# Acid and quencher counts from dose and edge noise

Two doses, the image log-slope and one edge-noise reading determine the acid count, quencher count and development threshold of a model EUV resist.

## Data

Two resists, identical except that one contains quencher, print lines of 32 nm pitch with the same image and the same mean edge positions. The values are made for this exercise and rounded; their errors are independent standard deviations.

| Quantity | Value |
|---|---|
| Dose without quencher, $D_0$ | 36.2 ± 0.5 mJ/cm² |
| Dose with quencher, $D_1$ | 54.3 ± 0.5 mJ/cm² |
| Image log-slope at the edge, $L$ | 0.100 ± 0.002 nm⁻¹ |
| Standard deviation of edge position with quencher, $\sigma$ | 2.11 ± 0.04 nm |

## Model

A resist cell of fixed volume holds $A$ acids and $Q$ quenchers, taken as independent Poisson variables. The acid mean is proportional to dose times image intensity $I(x)$, with the same constant in both resists. The quencher is not photosensitive: its mean $q$ depends on neither dose nor position. Each quencher neutralises one acid, and the edge lies where the net count $N=A-Q$ reaches a threshold $T>0$ common to both resists.

At the mean edge position, let $a$ be the acid mean and $L=d\ln I/dx>0$. Then $q=a-T$, and the mean of $N$ has slope $aL$. Independent variances add:

$$\operatorname{Var}N=a+q=2a-T.$$

We work to first order in a fluctuation $\delta N$ and treat it as constant over the edge shift $\delta x$ that it causes. The edge condition $aL\,\delta x+\delta N=0$ gives

$$\sigma=\frac{\sqrt{2a-T}}{aL}.\tag{1}$$

## Inversion

Equation (1) has two unknowns; the doses supply a second relation. Without quencher the acid mean at the edge equals $T$, so

$$u\equiv\frac{D_0}{D_1}=\frac{T}{a}.$$

Substituting $T=ua$ into (1) yields

$$a=\frac{2-u}{(\sigma L)^2},\qquad T=\frac{u(2-u)}{(\sigma L)^2},\qquad q=\frac{(1-u)(2-u)}{(\sigma L)^2}.$$

The data give $u=$ 0.667 and $\sigma L=$ 0.211.

## Error propagation

For each count $X=a,T,q$, logarithmic differentiation gives

$$d\ln X=-2\,d\ln(\sigma L)+c_X\,d\ln u,$$

$$c_a=-\frac{u}{2-u},\qquad c_T=1+c_a,\qquad c_q=c_a-\frac{u}{1-u}.$$

Write $\varepsilon$ for a relative standard deviation. To first order in the independent data errors,

$$\varepsilon_X^2=4\left(\varepsilon_\sigma^2+\varepsilon_L^2\right)+c_X^2\varepsilon_u^2,\qquad \varepsilon_u^2=\varepsilon_{D_0}^2+\varepsilon_{D_1}^2.$$

Here $2\sqrt{\varepsilon_\sigma^2+\varepsilon_L^2}=$ 5.5% and $\varepsilon_u=$ 1.7%.

| Count per cell | Inferred value | $c_X$ |
|---|---|---|
| Acid, $a$ | 29.9 ± 1.7 | -0.50 |
| Threshold, $T$ | 20.0 ± 1.1 | 0.50 |
| Quencher, $q$ | 10.0 ± 0.7 | -2.50 |

For all three counts, $\sigma L$ contributes more variance than the dose ratio. This shared contribution correlates their errors and cancels in ratios such as $q/a=1-u$.

## What the quencher does

**At fixed $a$**, the noise $\sigma=\sqrt{a+q}/(aL)$ grows with $q$. Removing the quencher at dose $D_1$, with the threshold raised to $a$ to keep the edge in place, would lower it to $\sigma/\sqrt{2-u}=$ 1.83 nm.

**At fixed $T$**, the dose must rise in proportion to $a=T+q$, and

$$(\sigma L)^2=\frac{T+2q}{(T+q)^2},\qquad \frac{d(\sigma L)^2}{dq}=-\frac{2q}{(T+q)^3}.$$

Noise therefore falls with added quencher for $q>0$. The model predicts $\sigma/\sqrt{u(2-u)}=$ 2.24 nm for the quencher-free resist at dose $D_0$. Relative to that resist, the quencher lowers the noise by 5.7% at a cost of 50% more dose.

Two curves of $\sigma$ against $q$ cross with opposite slopes at the measured resist, $q=$ 10.0: one holds $a=$ 29.9 fixed, the other $T=$ 20.0, both with $L=$ 0.100 nm⁻¹. At fixed $a$ the noise rises from 1.83 nm at $q=0$, whereas at fixed $T$ it starts flat at 2.24 nm and then falls as the dose grows with $T+q$.

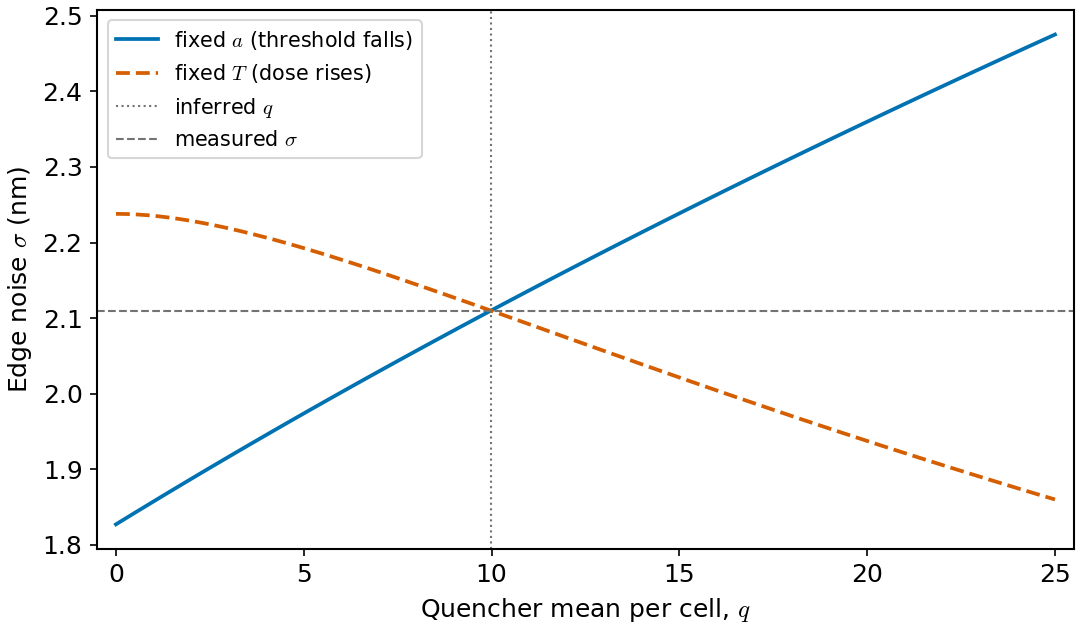

